# Travelling etch front in a porous organosilicate

A thick porous organosilicate film lies under dilute hydrogen fluoride vapour. Its skeleton has a silica part, which the vapour removes, and an inert organic part. The task is to find how fast the film surface recedes. A wrong solution comes first, labelled as such, and then its repair. At each **Predict** prompt, stop and write down your answer before reading on.

## 1. Premises and conventions

The silica part reacts as

$$\mathrm{SiO_2 + 4\,HF \rightarrow SiF_4 + 2\,H_2O},$$

so each formula unit of silica takes four HF molecules. The model rests on these premises:

- The vapour is an ideal gas of single HF molecules at concentration $c_0$ at the film surface. All products leave as gas and do not alter the rate.
- $c$ is the number of HF molecules per volume of pore gas.
- $D$ is the constant effective pore diffusivity. It gives the flux per total film area, pores and skeleton together, as $-D\,\partial c/\partial x$.
- $S$ is the reactive wall area per total film volume. It stays constant at each depth until the silica there is used up.
- $k$ is the HF consumption velocity: a wall consumes $kc$ HF molecules per area and time.
- $\phi$ is the porosity of the unetched film.
- Inert fragments leave the surface as soon as the silica beside them is gone. The place where the silica has just run out is therefore the film surface. Section 7 drops this premise.

Two silica densities need separate symbols:

- $N$ is the number of reactive silica units per volume of **skeleton**, with the inert part included in that volume.
- $n_f$ is the number of reactive silica units per volume of **film**, with the pores included.

Since the skeleton fills the fraction $1-\phi$ of the film,

$$n_f = N(1-\phi).$$

The numerical example is a model film at 300 K under an HF partial pressure of 100 Pa. The film is 5000 nm thick and has a sealed bottom. Its other parameters are assumed:

| Assumed parameter | Value |
|---|---|
| Porosity $\phi$ | 0.3 |
| Film mass density $\rho_f$, pores included | 1.2 g/cm³ |
| Reactive silica, mass fraction $w$ of the film | 0.6 |
| Effective pore diffusivity $D$ | 5 × 10⁻⁴ cm²/s |
| Wall area per film volume $S$ | 0.5 nm⁻¹ |
| HF consumption velocity $k$ | 0.1 cm/s |

The ideal gas law gives $c_0 = p/(k_BT)$ = 2.41 × 10¹⁶ cm⁻³.

## 2. A wrong attempt

**This solution is wrong. Its final speed must not be used.**

*Line 1.* Diffusion into the film balances consumption on the pore walls. The HF flux entering the film is

$$J = c_0\sqrt{DkS},$$

which is 3.82 × 10¹⁷ cm⁻² s⁻¹.

*Line 2.* The silica density follows from the assumed film density $\rho_f$, $w$ and the mass $m$ of one silica unit, 60.08 amu:

$$N = \frac{w\rho_f}{m}.$$

This gives 7.22 × 10²¹ cm⁻³.

*Line 3.* A porous film has solid in the fraction $1-\phi$ of its volume, and each silica unit takes four HF molecules. Hence

$$v_{\text{wrong}} = \frac{J}{4N(1-\phi)} .$$

*Line 4.* The wrong result is a recession speed of 189 nm/s.

**Predict.** One of these lines contains the slip. Before looking for it, think of a test that needs no knowledge of diffusion. What must be true of the HF that enters and the silica that leaves?

## 3. The symptom

The HF consumed in steady recession must equal the HF that enters. This can be checked with $\rho_f$, $w$, $m$ and the flux $J$ of Line 1.

In one second, a surface receding at speed $v$ removes a film volume $v$ per unit area. In untouched film that volume has the mass $\rho_f v$ and contains $w\rho_f v/m$ reactive silica units. In steady recession the partly etched zone below the surface moves along unchanged, so this number is the net silica loss per unit area in that second. The HF required per area and time is therefore

$$J_{\text{needed}} = \frac{4w\rho_f v}{m}.$$

**Predict.** Put $v_{\text{wrong}}$ into this expression. Will the requirement be below, equal to or above the supply $J$?

| Entry in the HF balance | Value in cm⁻² s⁻¹ |
|---|---|
| HF supplied, $J$ | 3.82 × 10¹⁷ |
| HF needed at the wrong speed | 5.45 × 10¹⁷ |

The requirement is above the supply. The wrong speed removes silica for which no HF has arrived. In symbols,

$$\frac{J_{\text{needed}}}{J} = \frac{1}{1-\phi},$$

and this ratio exceeds 1 for every porosity between 0 and 1. The surplus depends on $\phi$ alone, which points to the treatment of the pores.

## 4. The faulty line

Line 2 computes a correct number and gives it the wrong name. The density $\rho_f$ is mass divided by outer film volume, and that volume includes the pores. The quotient $w\rho_f/m$ is therefore $n_f$, the density per film volume.

Line 3 then multiplies by $1-\phi$, as if the number were a skeleton density. The pores have been counted twice, and the denominator has become

$$4n_f(1-\phi) = 4N(1-\phi)^2 .$$

There are two consistent ways to write the denominator:

| Density in hand | Correct denominator |
|---|---|
| $N$, per skeleton volume | $4N(1-\phi)$ |
| $n_f$, per film volume | $4n_f$ |

**Predict.** What is the skeleton density $N$ of the model film: smaller or larger than the number found in Line 2?

It is larger, because the same silica is assigned to a smaller volume:

$$N = \frac{n_f}{1-\phi} = \frac{w\rho_f}{m(1-\phi)},$$

which is 1.03 × 10²² cm⁻³. The mass fraction $w$ has already removed the inert part from the count. No further factor for the organic part belongs in the speed.

## 5. The mended derivation

### Step 1: the gas in the pores

Let $z$ be the depth below the receding surface. First leave out the change in the amount of HF stored in the pores; Step 4 restores it. In a thin slice of film, the net diffusive inflow equals the consumption on the walls:

$$D\frac{d^2c}{dz^2} = kSc .$$

With $c=c_0$ at $z=0$ and $c\to0$ deep in a thick film, the solution is

$$c(z)=c_0e^{-z/\lambda},\qquad \lambda=\sqrt{\frac{D}{kS}} .$$

The length $\lambda$ is the reaction-zone depth. In the model film it is 316 nm. The flux entering at the surface is

$$J=-D\left.\frac{dc}{dz}\right|_{0}=\frac{Dc_0}{\lambda}=c_0\sqrt{DkS}.$$

This confirms Line 1 of the attempt.

**Predict.** Suppose the wall area $S$ is made four times as large, with $D$, $k$ and $c_0$ unchanged. What happens to the zone depth and to the flux?

The zone depth halves and the flux doubles. The flux does not grow fourfold, because the gas now reaches only half as deep.

### Step 2: the silica on the walls

Let $n$ be the reactive silica remaining per **film volume**. At a fixed depth $x$ in the original film, four HF molecules remove one unit:

$$\frac{\partial n}{\partial t}=-\frac{kSc}{4}.$$

A front that moves with constant speed and shape has $n=n(z)$ with $z=x-vt$. The time derivative is then $-v\,dn/dz$, so

$$v\frac{dn}{dz}=\frac{kSc_0}{4}e^{-z/\lambda}.$$

**Predict.** Which two values of $n$ fix the speed when this equation is integrated from the surface to great depth?

At the surface the silica has just run out, so $n(0)=0$. Deep below, the film is untouched, so $n(\infty)=n_f=N(1-\phi)$. Integration gives

$$vN(1-\phi)=\frac{kSc_0\lambda}{4}.$$

Since $kS\lambda=\sqrt{DkS}$,

$$\boxed{\,v=\frac{c_0\sqrt{DkS}}{4N(1-\phi)}\,}$$

The factor $1-\phi$ enters once, through the amount of silica in untouched film. For the model film the speed is 132 nm/s. The HF it requires equals the HF supplied, so the symptom of Section 3 is gone.

The remaining silica has the profile

$$n(z)=N(1-\phi)\left(1-e^{-z/\lambda}\right).$$

### Step 3: the start

The front does not move at the instant the vapour is admitted. The silica at the original surface must first run out. There the concentration is $c_0$, so this takes

$$t_1=\frac{4N(1-\phi)}{kSc_0}=\frac{\lambda}{v}.$$

**Predict.** When the surface silica runs out, does the film still need time to build up the travelling profile?

It does not. Up to $t_1$, the loss at each depth is proportional to $e^{-x/\lambda}$. At $t_1$ the loss at the surface is the whole amount $N(1-\phi)$, so what remains at depth $x$ is $N(1-\phi)(1-e^{-x/\lambda})$. This is the profile of Step 2. From then on the surface recedes at $v$, and its position is

$$X(t)=vt-\lambda\qquad (t\ge t_1).$$

### Step 4: the HF stored in the pores

Now restore the stored gas, with a constant pore fraction $\varepsilon$ between 0 and 1 for the storage term. For a steadily moving front the gas balance becomes

$$D\frac{d^2c}{dz^2}+\varepsilon v\frac{dc}{dz}-kSc=0 .$$

Insert $c=c_0e^{-qz}$ and write $\beta=c_0/[4N(1-\phi)]$. The gas and silica balances give

$$Dq^2-\varepsilon vq=kS,\qquad vq=\beta kS .$$

Eliminating $vq$ yields $Dq^2=kS(1+\varepsilon\beta)$, and hence

$$v=\frac{\beta\sqrt{DkS}}{\sqrt{1+\varepsilon\beta}} .$$

For $\beta\ll1$, that is for $c_0\ll4N(1-\phi)$, this becomes the boxed speed, and $1/q$ becomes $\lambda$. The relative reduction in speed is at most $\beta/2$. In the model film $\beta$ is 8.4 × 10⁻⁷.

### Step 5: the meaning of "thick"

Let a sealed bottom lie a distance $H$ below the surface. The condition $dc/dz=0$ at the bottom replaces $c\to0$, and the solution of Step 1 becomes

$$c(z)=c_0\frac{\cosh[(H-z)/\lambda]}{\cosh(H/\lambda)},\qquad J=c_0\sqrt{DkS}\,\tanh\frac{H}{\lambda}.$$

The film is thick when $H\gg\lambda$, because the hyperbolic tangent then tends to 1. After the surface of the model film has receded by 1000 nm, the remaining depth is 12.6 times $\lambda$. The flux is then below its thick-film value by the fraction 2.1 × 10⁻¹¹.

## 6. The size of the error

The two speeds differ by the factor

$$\frac{v_{\text{wrong}}}{v}=\frac{1}{1-\phi}.$$

**Predict.** An etch is to be stopped when the surface has receded by 1000 nm. If the stopping time is calculated with the slip, is the etch too shallow or too deep?

It is too shallow. The wrong speed is too high, so the calculated time is too short. By Step 3 the correct time is

$$t_X=\frac{X+\lambda}{v}.$$

The slip replaces $v$ by $v/(1-\phi)$ and gives $(1-\phi)t_X$. At that moment the surface has reached

$$X_{\text{reached}}=(1-\phi)(X+\lambda)-\lambda .$$

| Quantity for the model film | With the slip | Correct |
|---|---|---|
| Recession speed, nm/s | 189 | 132 |
| Time calculated for the target, s | 6.97 | 9.95 |
| Recession reached at that time, nm | 605 | 1000 |

The speed is too high by 42.9 percent. The recession falls short by $\phi(X+\lambda)$, which is 395 nm. The shortfall exceeds $\phi X$ because the slip shortens the calculated starting delay as well.

The surface recession $X(t)$ is plotted against the time since the vapour was admitted, for the model film with porosity 0.3 under an HF partial pressure of 100 Pa. The line calculated with the slip leaves zero earlier and rises more steeply than the correct one. It meets the target of 1000 nm at 6.97 s, when the correct line has reached only 605 nm.

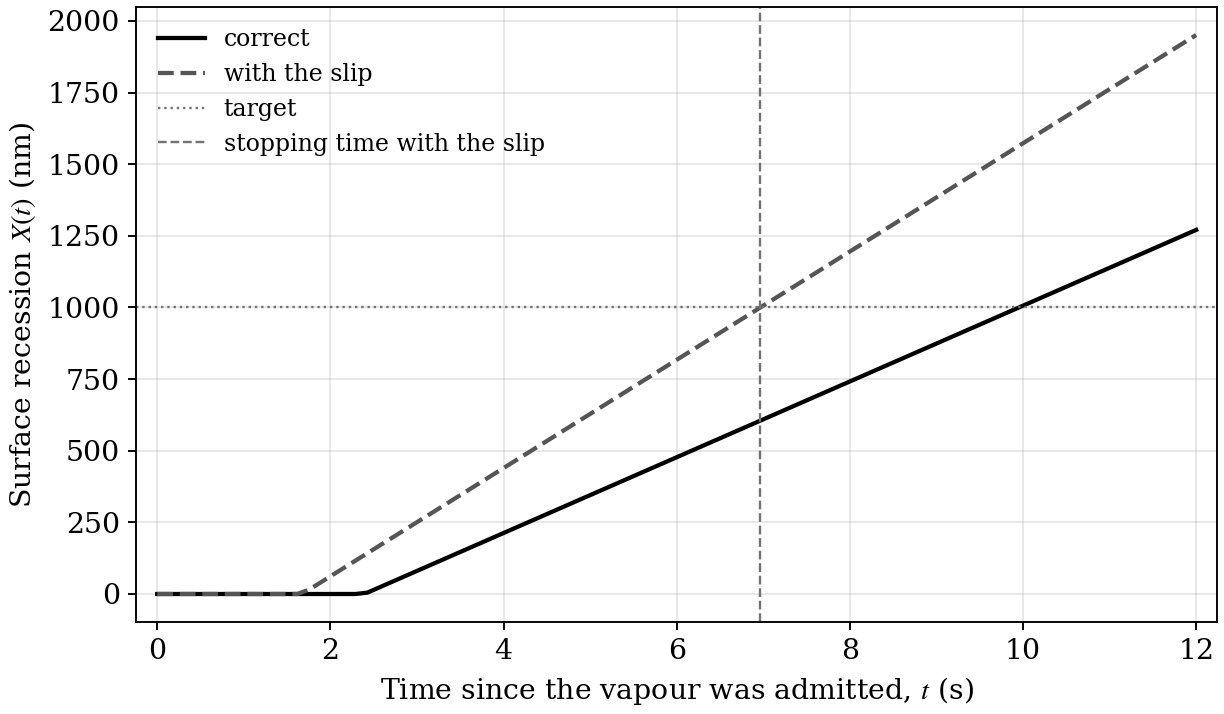

## 7. If the inert part stays in place

Now let the organic part remain as a porous layer with the same diffusivity $D$ and no reaction. The silica front at depth $X$ then lies below a residue of thickness $X$. The concentration $c_0$ is held at the outer surface, and the front receives a lower concentration $c_X$.

**Predict.** Does the front keep a constant speed?

It slows down. With stored gas left out, the flux through the residue equals the flux consumed below the front:

$$\frac{D(c_0-c_X)}{X}=\frac{Dc_X}{\lambda}
\quad\Longrightarrow\quad
c_X=\frac{c_0}{1+X/\lambda}.$$

The silica profile below the front keeps its shape, because the loss rate at every depth there scales with the same $c_X$. The front speed therefore scales with $c_X$ too:

$$\frac{dX}{dt}=\frac{v}{1+X/\lambda}.$$

Counting time $t'$ from the moment the silica at the outer surface runs out, integration gives

$$X+\frac{X^2}{2\lambda}=vt'.$$

The boxed speed is now the initial speed of the silica front. To reach 1000 nm, the front needs 2.58 times the travel time it would need without the residue. The density rule is unchanged: $v$ contains $N(1-\phi)$ or $n_f$, and the slip again makes $v$ too large by $1/(1-\phi)$.